MAXIMUM THICKNESS OF A SOLID-STATE AMORPHISED LAYER

Result. An amorphous layer grows as x² = Kt between two crystals. A crystalline compound needs a time τ to nucleate within a distance l of the moving interface. In the limit l² ≪ Kτ, the layer then stops growing as an amorphous phase at the thickness

  x_c = Kτ/(2l).

If τ has a larger activation energy than K, x_c falls as the temperature rises.

1. MODEL AND CONVENTIONS

System: a model metal film M on crystalline silicon, as in a silicide contact. An amorphous M–Si layer grows between them at constant temperature. Neither crystal is used up.

Composition: c = atomic fraction of silicon; r = (1 − c)/c = metal atoms per silicon atom.

Frame: M is the mobile species. The silicon atoms of the amorphous layer form a rigid network of uniform density, in which M diffuses with constant diffusivity D. No silicon crosses the metal/amorphous interface, so this interface rests in the network frame, at z = 0. New network is added at the amorphous/silicon interface, at z = x(t). The speed of this interface is therefore v = dx/dt, the full growth rate of the layer.

Nucleation premises:
• Amorphous material turns into a nucleus of the compound if it stays for a time τ within a distance l of the moving interface. Here l is the critical size.
• The first nucleus ends the growth of the amorphous layer.
• l² < Kτ.

Bounding compositions. Let g(c) be the free energy per atom of the amorphous phase, measured from the straight line that joins the two crystals. Subtracting a straight line leaves tangency unchanged. Take

  g = −G + (κ/2)(c − c₀)²,  G > 0.

The compound has a still lower free energy but is absent before it nucleates. The tangents drawn without it are thus metastable.

Metal side: M has the same chemical potential in crystal and layer, so g − c g′ = 0 at c₁. Inserting g gives −G + κc₀²/2 − κc₁²/2 = 0, hence
  c₁ = √(c₀² − 2G/κ).

Silicon side: silicon has the same chemical potential in crystal and layer, so g + (1 − c) g′ = 0 at c₂. In the same way
  1 − c₂ = √((1 − c₀)² − 2G/κ).

Both roots are taken to be real and positive. Then c₁ < c₀ < c₂, so r₁ > r₂, and M flows from the metal towards the silicon. The growth problem contains the compositions through one number:

  β = (r₁ − r₂)/r₂ = (c₂ − c₁)/[c₁(1 − c₂)].

2. ROUTE A: FLUX BALANCE AND INSTANTANEOUS VELOCITY

Step 1, flux. Treat the diffusion profile as steady at each thickness. Then r is linear in z, and the flux of M, counted per unit of network density, is
  J = D(r₁ − r₂)/x.

Step 2, balance at the moving interface. Crystalline silicon contains no M. Each added slice dx of network must be filled to the content r₂:
  r₂ dx/dt = D(r₁ − r₂)/x.

Step 3, growth law. Hence x dx/dt = βD. With x = 0 at t = 0,
  x² = Kt,  K = 2βD,  v = K/(2x).

Step 4, competition. Treat v as constant during one time τ. Material that has just become amorphous then lies at a distance vτ behind the interface when τ has passed.
• If vτ > l, it left the nucleation zone too early. No nucleus forms.
• If vτ ≤ l, it stayed long enough. A nucleus forms.

Step 5, threshold. The speed v falls as x grows, so the condition is first met at equality:
  Kτ/(2x_c) = l, hence x_c = Kτ/(2l).

3. ROUTE B: SIMILARITY SOLUTION AND AGE OF THE MATERIAL

This route makes no steady-profile assumption and assigns no constant speed to the interface.

Step 1, diffusion problem.
  ∂r/∂t = D ∂²r/∂z² for 0 < z < x(t),
  r = r₁ at z = 0,  r = r₂ at z = x,
  r₂ dx/dt = −D ∂r/∂z at z = x,  x(0) = 0.

Step 2, similarity form. Try x = 2λ√(Dt) and
  r = r₁ − (r₁ − r₂) erf[z/(2√(Dt))]/erf λ.
This satisfies the diffusion equation and both boundary values.

Step 3, interface balance. The left side is r₂λ√(D/t). The right side is (r₁ − r₂) exp(−λ²) √(D/(πt))/erf λ. The time cancels:
  √π λ exp(λ²) erf λ = β.
The left side rises from zero without bound as λ increases, so there is one positive root. Therefore
  x² = Kt,  K = 4λ²D.

Step 4, progress of nucleation. Let y be the distance behind the moving interface. Let φ(y,t) be the time since the material there became amorphous, divided by τ. The material recedes from the interface at speed dx/dt, so
  ∂φ/∂t + (dx/dt) ∂φ/∂y = 1/τ,  φ(0,t) = 0.

Step 5, solution along the paths of the material. Material now at y became amorphous when the thickness was x − y, at time (x − y)²/K. The present time is x²/K. Thus
  φ = [x² − (x − y)²]/(Kτ) = (2xy − y²)/(Kτ).

Step 6, first nucleus. A nucleus needs φ = 1 at some y ≤ l.
• While x < l, the largest φ lies at y = x and equals x²/(Kτ). This is below 1 because l² < Kτ.
• Once x ≥ l, the largest φ inside the zone lies at y = l. It reaches 1 when 2xl − l² = Kτ.

The final thickness is therefore
  X = Kτ/(2l) + l/2.

The material that nucleates became amorphous at thickness X − l = Kτ/(2l) − l/2. The midpoint between this thickness and X is
  x_c = Kτ/(2l),
the result of route A. The final thickness exceeds x_c by l/2, a relative excess of l²/(Kτ). This excess tends to zero as l²/(Kτ) → 0.

4. COMPARISON OF THE TWO GROWTH CONSTANTS

Write the root condition of route B as
  β = 2λ exp(λ²) ∫₀^λ exp(−s²) ds.
For 0 ≤ s ≤ λ the product exp(λ²)exp(−s²) is at least 1, so β ≥ 2λ². Hence 4λ²D ≤ 2βD: for the same D, the steady profile gives the larger K. The ratio of the two tends to 1 as λ → 0, which is the limit of small β.

If K is taken from a growth curve x² = Kt, this difference does not enter, and both routes give the same Kτ/(2l).

5. TEMPERATURE

Let β and l be independent of temperature, and let
  D ∝ exp[−Q_K/(k_B T)],  τ ∝ exp[Q_τ/(k_B T)].
In both routes K is proportional to D, so Q_K is also the activation energy of K. Then
  x_c ∝ exp[(Q_τ − Q_K)/(k_B T)],
  d ln x_c/dT = −(Q_τ − Q_K)/(k_B T²).

For Q_τ > Q_K, heating shortens the nucleation time by a larger factor than it speeds up growth, and x_c falls. For Q_τ < Q_K, x_c rises.

Two thicknesses, at T₁ and T₂, give the difference of the activation energies:
  Q_τ − Q_K = k_B ln[x_c(T₁)/x_c(T₂)]/(1/T₁ − 1/T₂).

6. WORKED EXAMPLE

All material parameters here are assumed, so the results belong to the model.

Free energy: assumed c₀ = 0.5, G = 0.05 eV and κ = 5 eV, both energies per atom.
  c₁ = 0.480, c₂ = 0.520, β = 0.178.

Growth: assumed D = 0.02 nm²/s at 600 K.
  Route A: K = 0.00710 nm²/s.
  Route B: λ = 0.290, K = 0.00671 nm²/s.
  Ratio of K, route B to route A: 0.945.

Nucleation: assumed l = 1 nm, and assumed τ = 3000 s at 600 K.
  Route A: x_c = 10.7 nm.
  Route B: x_c = 10.1 nm, final thickness X = 10.6 nm.

Temperature: assumed Q_K = 1.5 eV and Q_τ = 1.9 eV. With K from route B:

T = 550 K
  K = 4.80 × 10⁻⁴ nm²/s, τ = 8.47 × 10⁴ s
  x_c = 20.3 nm, X = 20.8 nm, reached after 9.05 × 10⁵ s

T = 600 K
  K = 0.00671 nm²/s, τ = 3000 s
  x_c = 10.1 nm, X = 10.6 nm, reached after 1.66 × 10⁴ s

T = 650 K
  K = 0.0625 nm²/s, τ = 178 s
  x_c = 5.55 nm, X = 6.05 nm, reached after 586 s

The layer grows faster at the higher temperature but ends thinner. At all three temperatures l² < Kτ, as the derivation requires.

Time t is varied in the plot of the amorphous thickness from route B at the three temperatures, with l = 1 nm and β = 0.178 held fixed. Each curve follows x² = Kt until the first nucleus forms; the level line after that only marks the final thickness X. The curve for 650 K rises first and levels off lowest, while the one for 550 K rises last and ends highest.

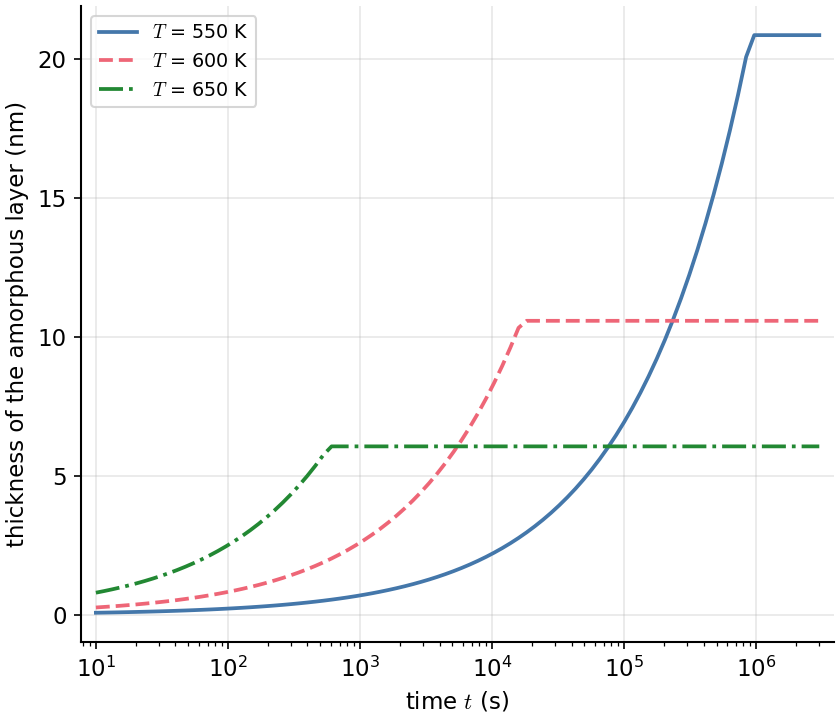

7. WHAT EACH ROUTE ASSUMES

Both routes:
• constant temperature during growth, and crystals that are not used up;
• compositions at both interfaces fixed by the metastable tangents;
• M mobile in a rigid silicon network, with constant D;
• one time τ and one length l for nucleation at the moving interface;
• zero thickness at t = 0;
• nucleation progress that depends on the time since the material became amorphous, and starts from zero at the interface;
• amorphous growth that ends with the first nucleus.

Route A in addition:
• a steady diffusion profile at each thickness, which gives K = 2βD;
• a constant interface speed during the time τ, which drops the term l/2 from the final thickness.

Route B replaces both additional assumptions of route A by solutions of the diffusion and transport equations. What the routes share is the nucleation criterion: agreement between them checks the mathematics of growth and residence, and leaves τ and l as inputs.